\section*{Delay averaging along a path and the premise of equal correlation}

A clock-tree branch is a chain of $n$ buffers, or stages, whose delays vary from die to die. Write the delay of stage $i$, wire load included, as
\begin{equation}
D_i=\mu\,(1+\varepsilon_i),\qquad
\langle\varepsilon_i\rangle=0,\qquad
\langle\varepsilon_i\varepsilon_j\rangle=s^2 r_{ij}.
\label{eq:stage}
\end{equation}
Angle brackets denote the mean over the population of dies at fixed supply voltage and temperature. The \emph{spread} of a delay is its standard deviation, and the \emph{relative spread} is the standard deviation divided by the mean. Thus $s$ is the relative spread of one stage, and $r_{ij}$ is the correlation coefficient of stages $i$ and $j$, with $r_{ii}=1$. We take $n\ge 2$.

The averaging law rests on three premises.
\begin{enumerate}
\item The path delay is the sum of the stage delays, $T=\sum_i D_i$.
\item All stages have the same mean $\mu$ and the same relative spread $s$, as written in Eq.~\eqref{eq:stage}.
\item Every pair of distinct stages has the same correlation, $r_{ij}=\rho$, taken here in the range $0<\rho<1$.
\end{enumerate}
Under these premises, as the next section shows, the relative spread of the path is
\begin{equation}
s_T=s\sqrt{V_0},\qquad
V_0=\rho+\frac{1-\rho}{n}.
\label{eq:law}
\end{equation}
The two terms of $V_0$ are equal at $n_*=(1-\rho)/\rho$. For $n\ll n_*$ the second term dominates and $s_T$ falls as $1/\sqrt{n}$. For $n\gg n_*$ it levels off at the floor $s\sqrt{\rho}$. We keep the first two premises and drop the third, so that two buffers at opposite ends of the branch may be less strongly correlated than two neighbours.

\section*{Where equal correlation enters}

By the first two premises the path has the mean $n\mu$, and its deviation from that mean is $\mu\sum_i\varepsilon_i$. Squaring and averaging gives the variance
\begin{equation}
\sigma_T^2=\mu^2\sum_{i=1}^{n}\sum_{j=1}^{n}\langle\varepsilon_i\varepsilon_j\rangle
=\mu^2s^2\sum_{i=1}^{n}\sum_{j=1}^{n}r_{ij}.
\end{equation}
Division by $(n\mu)^2$ yields the relative spread in terms of a dimensionless variance factor $V$:
\begin{equation}
s_T=\frac{\sigma_T}{n\mu}=s\sqrt{V},\qquad
V=\frac{1}{n^2}\sum_{i=1}^{n}\sum_{j=1}^{n}r_{ij}.
\label{eq:general}
\end{equation}
So $V$ is the average of all entries of the correlation matrix. No shape of the delay distribution has been assumed, and the third premise has not yet been used.

The matrix has $n$ diagonal entries, each equal to one, and $n(n-1)$ entries off the diagonal. Call the mean of the off-diagonal entries $\bar r$. Then
\begin{equation}
V=\frac{n+n(n-1)\,\bar r}{n^2}=\bar r+\frac{1-\bar r}{n}.
\label{eq:rbar}
\end{equation}
The third premise enters at this point: it sets $\bar r=\rho$ and turns Eq.~\eqref{eq:rbar} into Eq.~\eqref{eq:law}.

That substitution does two jobs. It lets the correlation of any one pair stand for the mean over all pairs. It also makes $\bar r$ independent of $n$, so that the same $\rho$ that describes a short path fixes the floor of a long one. Without the premise the form of the law survives, but $\bar r$ has to be computed from the positions of the buffers, and it can change when buffers are added.

\section*{A model in which correlation falls with distance}

Place the buffers on a straight line at a constant pitch $a$. Split the deviation of each stage into three variance components,
\begin{equation}
\varepsilon_i=s\left(\sqrt{\rho_g}\;g+\sqrt{\rho_s}\;u_i+\sqrt{1-\rho}\;w_i\right),
\qquad \rho=\rho_g+\rho_s,
\label{eq:components}
\end{equation}
with $\rho_g\ge0$ and $\rho_s>0$. The variables $g$, $u_i$ and $w_i$ have zero mean and unit variance, and the three families are mutually independent. The global part $g$ is common to the whole die. The local parts $w_i$ are independent from buffer to buffer. The spatial part $u_i$ is a field whose correlation between two points a distance $d$ apart is assumed to be $e^{-d/\xi}$, where $\xi$ is the correlation length. The three weights squared add to one, so each stage keeps the relative spread $s$ whatever the value of $\xi$.

Define the pitch in units of the correlation length, and the correlation of the field between neighbours, by
\begin{equation}
x=\frac{a}{\xi},\qquad q=e^{-x}.
\end{equation}
Variables with the assumed correlation exist. Start from a $u_1$ of unit variance and set $u_{i+1}=q\,u_i+\sqrt{1-q^2}\,v_{i+1}$, where each $v_{i+1}$ is a new independent variable of zero mean and unit variance. Each step preserves the variance and multiplies the covariance with all earlier members by $q$, so $\langle u_iu_j\rangle=q^{|i-j|}$.

Two distinct buffers a distance $d$ apart therefore have the delay correlation
\begin{equation}
r(d)=\rho_g+\rho_s\,e^{-d/\xi}.
\label{eq:rd}
\end{equation}
Our convention is that $\rho$ is the limit of this correlation at small separation. Equal correlation is recovered for $\xi\to\infty$, that is $x\to0$, at fixed $s$, $\rho_g$ and $\rho_s$. Inserting the model into Eq.~\eqref{eq:general} gives
\begin{equation}
V=\rho_g+\rho_sF_n(x)+\frac{1-\rho}{n},\qquad
F_n(x)=\frac{1}{n^2}\sum_{i=1}^{n}\sum_{j=1}^{n}e^{-x|i-j|}.
\label{eq:V}
\end{equation}
The factor $F_n$ is the fraction of the spatial variance that survives averaging over the path. It equals one at $x=0$ and is smaller than one for $x>0$, because every off-diagonal term is then smaller than one. The difference $V-V_0=-\rho_s(1-F_n)$ is thus negative: with $\rho$ defined as above, equal correlation overstates the spread of the path.

\section*{The first correction}

Group the terms of $F_n$ by the index gap $k=|i-j|$. There are $n$ terms with $k=0$, and $2(n-k)$ terms for each $k$ from $1$ to $n-1$, so
\begin{equation}
F_n(x)=\frac1n+\frac{2}{n^2}\sum_{k=1}^{n-1}(n-k)\,e^{-kx}.
\label{eq:Fsum}
\end{equation}
Expanding each exponential at fixed $n$ gives
\begin{equation}
F_n(x)=1-m_1x+\tfrac12m_2x^2+O(x^3),\qquad
m_p=\frac{2}{n^2}\sum_{k=1}^{n-1}(n-k)\,k^p .
\label{eq:Fseries}
\end{equation}
Here $m_1$ is the mean index gap over all entries of the matrix and $m_2$ is the mean square gap. The sums of the first three powers of the integers up to $n-1$ give
\begin{align}
\sum_{k=1}^{n-1}(n-k)\,k
&=\frac{n^2(n-1)}{2}-\frac{n(n-1)(2n-1)}{6}=\frac{n(n^2-1)}{6},\\
\sum_{k=1}^{n-1}(n-k)\,k^2
&=\frac{n^2(n-1)(2n-1)}{6}-\frac{n^2(n-1)^2}{4}=\frac{n^2(n^2-1)}{12},
\end{align}
and hence
\begin{equation}
m_1=\frac{n^2-1}{3n},\qquad m_2=\frac{n^2-1}{6}.
\label{eq:moments}
\end{equation}
Keeping the term linear in $x$, we obtain the first correction to the variance factor:
\begin{equation}
V=V_0-C+O(x^2),\qquad
C=\rho_s\,\frac{n^2-1}{3n}\,\frac{a}{\xi}.
\label{eq:first}
\end{equation}
The global fraction $\rho_g$ does not appear in $C$, since the global part is the same for all buffers at any separation.

To find the change in the spread, expand the square root as $\sqrt{V_0-C}=\sqrt{V_0}\,[1-C/(2V_0)+\dots]$ and use $nV_0=1+(n-1)\rho$. The result is
\begin{equation}
s_T=s\sqrt{\rho+\frac{1-\rho}{n}}\;\Bigl[1-\delta+O(x^2)\Bigr],\qquad
\delta=\frac{\rho_s\,(n^2-1)}{6\,[1+(n-1)\rho]}\,\frac{a}{\xi}.
\label{eq:delta}
\end{equation}
The number $\delta$ is the first-order fractional reduction of the spread.

The correction $C$ grows with $n$, whereas the local term $(1-\rho)/n$ of Eq.~\eqref{eq:law} shrinks. Equating the two shows that $C$ is the larger for $n>n_c$, where
\begin{equation}
n_c=\sqrt{1+\frac{3(1-\rho)}{\rho_s\,x}}.
\label{eq:nc}
\end{equation}
Beyond this length, the first-order term that Eq.~\eqref{eq:law} omits outweighs the averaging term that it keeps.

\section*{A bound on the remainder}

By Taylor's theorem, $e^{-y}=1-y+\tfrac12y^2e^{-\theta}$ for $y\ge0$, with some $\theta$ between $0$ and $y$. It follows that
\begin{equation}
1-y\;\le\;e^{-y}\;\le\;1-y+\tfrac12y^2 .
\end{equation}
All weights in Eq.~\eqref{eq:Fsum} are positive, so these inequalities can be applied term by term with $y=kx$. The remainder $V-(V_0-C)$ then lies between zero and $\tfrac12\rho_sm_2x^2$. By Eq.~\eqref{eq:moments}, the ratio of this upper limit to $C$ is $m_2x/(2m_1)=nx/4$. Therefore
\begin{equation}
V_0-C\;\le\;V\;\le\;V_0-C\left(1-\frac{nx}{4}\right).
\label{eq:bound}
\end{equation}

The parameter that controls the expansion is thus $nx=na/\xi$, the length of the branch, counted as $n$ pitches, in units of the correlation length. The first correction overstates the reduction of the variance, and it does so by at most a fraction $f$ of $C$ if $nx\le4f$. This condition can be checked from the layout and $\xi$, without knowing $s$ or the variance fractions.

\section*{The closed form and the fate of the floor}

The sum in Eq.~\eqref{eq:Fsum} can also be done for any $x>0$. Let $S=\sum_{k=1}^{n-1}(n-k)q^k$. Subtracting $qS$ from $S$ leaves a geometric series:
\begin{equation}
(1-q)\,S=(n-1)\,q-\sum_{k=2}^{n}q^k=nq-\frac{q\,(1-q^n)}{1-q}.
\end{equation}
With $F_n=1/n+2S/n^2$ this gives
\begin{equation}
F_n=\frac{1+q}{n\,(1-q)}-\frac{2q\,(1-q^n)}{n^2\,(1-q)^2}.
\label{eq:closed}
\end{equation}
We refer to Eq.~\eqref{eq:V} with this $F_n$ as the closed form.

Now let the branch grow at fixed pitch. The first term of Eq.~\eqref{eq:closed} falls as $1/n$ and the second as $1/n^2$. Since $(1+q)/(1-q)=\coth(x/2)$,
\begin{equation}
V=\rho_g+\frac{1-\rho+\rho_s\coth(x/2)}{n}+O(n^{-2}).
\label{eq:long}
\end{equation}
For any finite correlation length the spatial part averages out on a long enough path, and the floor is $s\sqrt{\rho_g}$ in place of $s\sqrt{\rho}$. The order of the limits matters. Taking $x\to0$ first gives $F_n=1$ for every $n$, whereas taking $n\to\infty$ first gives $F_n\to0$ for every $x>0$. The premise of equal correlation amounts to the first order of limits, and $C$ is the leading term of the departure from it.

\section*{Size of the correction for a branch of 12 buffers}

Take a model branch with $n=12$. Assume a mean stage delay $\mu=20$~ps, a relative stage spread of 6.0\%, a pitch $a=0.1$~mm and a correlation length $\xi=2$~mm. Assume also the variance fractions $\rho_g=0.1$ and $\rho_s=0.3$, so that $\rho=0.40$. All numbers below belong to this model. The mean path delay is 240~ps.

\paragraph{Equal correlation.}
Equation~\eqref{eq:law} gives $V_0=0.450$. The relative spread of the path is 4.02\%, and its spread is $\sigma_0=9.66$~ps. Independent stages would give a relative spread of 1.73\%, and the predicted floor is 3.79\%. The branch is longer than $n_*=1.5$, and the term $\rho$ supplies 88.9\% of its variance.

\paragraph{First correction.}
The pitch is $x=0.050$ correlation lengths and the mean index gap is $m_1=3.97$. Equation~\eqref{eq:first} gives $C=0.0596$, which is 13.2\% of $V_0$. By Eq.~\eqref{eq:delta} the spread falls by the fraction
\begin{equation}
\delta=6.62\,\% ,
\end{equation}
that is by 0.640~ps, to 9.02~ps. The crossover of Eq.~\eqref{eq:nc} lies at $n_c=11$, so in this branch $C$ already exceeds the local term $(1-\rho)/n=0.0500$.

\paragraph{Remainder.}
The expansion parameter is $nx=0.60$, so the remainder is at most 15\% of $C$. Equation~\eqref{eq:bound} confines the spread to the interval from 9.00~ps to 9.10~ps.

\paragraph{Closed form.}
Equation~\eqref{eq:closed} gives $F_n=0.828$, and so $V=0.398$ and $\sigma_T=9.09$~ps, inside that interval. The spread is 5.91\% below $\sigma_0$, against the first-order estimate of 6.62\%. Since $V<\rho$, the branch lies below the floor that equal correlation predicts for a path of any length. The floor of the model with finite $\xi$ is $s\sqrt{\rho_g}$, or 1.90\%.

How long must a branch be before its relative spread drops below the floor that equal correlation predicts? The plot shows $s_T$ against $n$ from Eq.~\eqref{eq:law}, from the first correction of Eq.~\eqref{eq:delta} and from the closed form, at fixed $s=6.0$\%, $\rho_g=0.1$, $\rho_s=0.3$ and $x=0.050$. Equal correlation levels off at 3.79\%, whereas the closed form crosses that floor a little beyond $n_c=11$ and keeps falling; the first correction follows it on short branches but increasingly overstates the reduction as $nx$ grows.

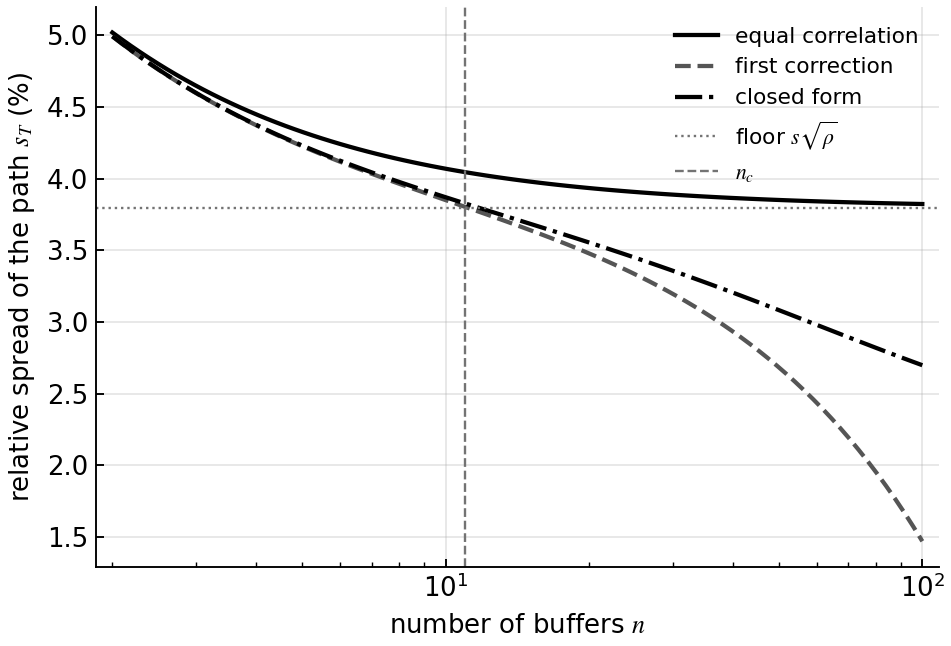

The table repeats the calculation for further assumed correlation lengths, with all other parameters unchanged. The last two columns come from the closed form.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\xi$ (mm) & $nx$ & $\delta$ (\%) & $1-\sigma_T/\sigma_0$ (\%) & $\sigma_T$ (ps)\\
\hline
20 & 0.060 & 0.662 & 0.654 & 9.60\\
5 & 0.24 & 2.65 & 2.53 & 9.42\\
2 & 0.60 & 6.62 & 5.91 & 9.09\\
1 & 1.2 & 13.2 & 10.6 & 8.63\\
\hline
\end{tabular}
\end{center}

In every row $\delta$ is larger than the reduction given by the closed form, and the ratio of the two moves towards one as $nx$ decreases.

\section*{What the correction does to a rare-failure estimate}

A failure probability needs a distribution, so add the premise that all variables in Eq.~\eqref{eq:components} are jointly Gaussian. The path delay is then Gaussian as well. Let the branch fail when its delay exceeds the mean by more than a margin $M>0$. The failure probability is
\begin{equation}
P=Q(z),\qquad z=\frac{M}{\sigma_T},\qquad
Q(z)=\int_z^\infty\varphi(t)\,dt,\qquad
\varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}}.
\end{equation}
Write $z_0=M/\sigma_0$ and $P_0=Q(z_0)$ for the values under equal correlation. By Eq.~\eqref{eq:delta}, $z=z_0(1+\delta)+O(x^2)$. Since $d\ln Q/dz=-\varphi/Q$,
\begin{equation}
\ln\frac{P}{P_0}=-A\,\delta+O(x^2),\qquad
A=\frac{z_0\,\varphi(z_0)}{Q(z_0)}.
\label{eq:tail}
\end{equation}
Inserting the factor $t/z_0$, which exceeds one over the range of integration, into the integral for $Q(z_0)$ shows that $Q(z_0)<\varphi(z_0)/z_0$. Hence $A>z_0^2$: a fractional change of the spread appears in the logarithm of the failure probability magnified by more than $z_0^2$.

For an assumed margin $M=40$~ps, equal correlation gives $z_0=4.14$ and $P_0=17.3$ parts per million (ppm). The magnification is $A=18.1$, and Eq.~\eqref{eq:tail} lowers the estimate to 5.24~ppm. The closed form gives $z=4.40$ and $P=5.39$~ppm. An overstatement of the spread by 0.571~ps thus overstates the failure probability of this branch by a factor of 3.21.

\section*{Which pair represents the path}

The negative sign of the correction follows from defining $\rho$ at small separation. Suppose instead that Eq.~\eqref{eq:law} is evaluated with the correlation $r(d)$ of a test pair a distance $d$ apart, and call the resulting variance factor $\hat V(d)$. By Eq.~\eqref{eq:rbar},
\begin{equation}
V-\hat V(d)=\left(1-\frac1n\right)\bigl[\bar r-r(d)\bigr].
\end{equation}
The mean gap between distinct stages is $m_1n/(n-1)=(n+1)/3$. To first order, therefore, $\bar r=\rho-\rho_s(n+1)a/(3\xi)$, while Eq.~\eqref{eq:rd} gives $r(d)=\rho-\rho_sd/\xi$. It follows that
\begin{equation}
V-\hat V(d)=\left(1-\frac1n\right)\frac{\rho_s}{\xi}\left[d-\frac{(n+1)\,a}{3}\right]+O(\xi^{-2}).
\label{eq:pair}
\end{equation}
At $d=0$ this reduces to $-C$. It vanishes at $d=(n+1)a/3$, so a test pair at that separation removes the first correction without knowledge of $\xi$. The difference vanishes to all orders where $r(d)=\bar r$, which is at
\begin{equation}
d_*=-\xi\,\ln\frac{nF_n-1}{n-1}.
\end{equation}

For the model branch the first-order separation is 0.433~mm, and $d_*=0.416$~mm. Using the correlation of two neighbours in Eq.~\eqref{eq:law} gives a spread of 9.51~ps, above the closed-form value of 9.09~ps. Using that of the first and last buffers gives 8.32~ps, below it.

\section*{The opposite sign for skew}

Let two branches of $n$ buffers leave a common root in opposite directions, so that all $2n$ buffers lie on one line at pitch $a$ and obey Eq.~\eqref{eq:components}. Their skew is the difference $\Delta=T_1-T_2$ of the two path delays. The variances of a difference and of a sum are related by
\begin{equation}
\operatorname{Var}(T_1-T_2)=2\operatorname{Var}T_1+2\operatorname{Var}T_2-\operatorname{Var}(T_1+T_2).
\end{equation}
The sum $T_1+T_2$ has the statistics of a single path of $2n$ stages. Writing $V(n)$ for the variance factor of Eq.~\eqref{eq:V} with $n$ stages, we find
\begin{equation}
\sigma_\Delta^2=4n^2\mu^2s^2\,[V(n)-V(2n)]
=2n\mu^2s^2\,\bigl[1-\rho+2n\rho_s(F_n-F_{2n})\bigr].
\label{eq:skew}
\end{equation}
The global part has cancelled. Under equal correlation the spatial part cancels too, since then $F_n=F_{2n}=1$. For finite $\xi$, Eqs.~\eqref{eq:Fseries} and \eqref{eq:moments} give $F_n-F_{2n}=x(2n^2+1)/(6n)+O(x^2)$, and so
\begin{equation}
\sigma_\Delta^2=2n\mu^2s^2\left[1-\rho+\rho_s\,\frac{2n^2+1}{3}\,x+O(x^2)\right].
\label{eq:skewfirst}
\end{equation}
The first correction is positive. The loss of correlation that improves the averaging within one branch weakens the cancellation between two.

For two model branches of 12 buffers, equal correlation gives a skew spread of 4.55~ps, and Eq.~\eqref{eq:skewfirst} gives 8.41~ps. The expansion parameter for the whole line is $2nx=1.2$, which exceeds one, so we evaluate Eq.~\eqref{eq:skew} with the closed form and obtain 7.31~ps.

These results hold for additive delays, identical stages, constant pitch on a straight line and the exponential correlation of Eq.~\eqref{eq:rd}; the failure probabilities also require Gaussian variation. With the assumed parameters, dropping equal correlation lowers the delay spread of one branch by 5.91\% and raises the skew spread between two opposite branches by 60.5\%.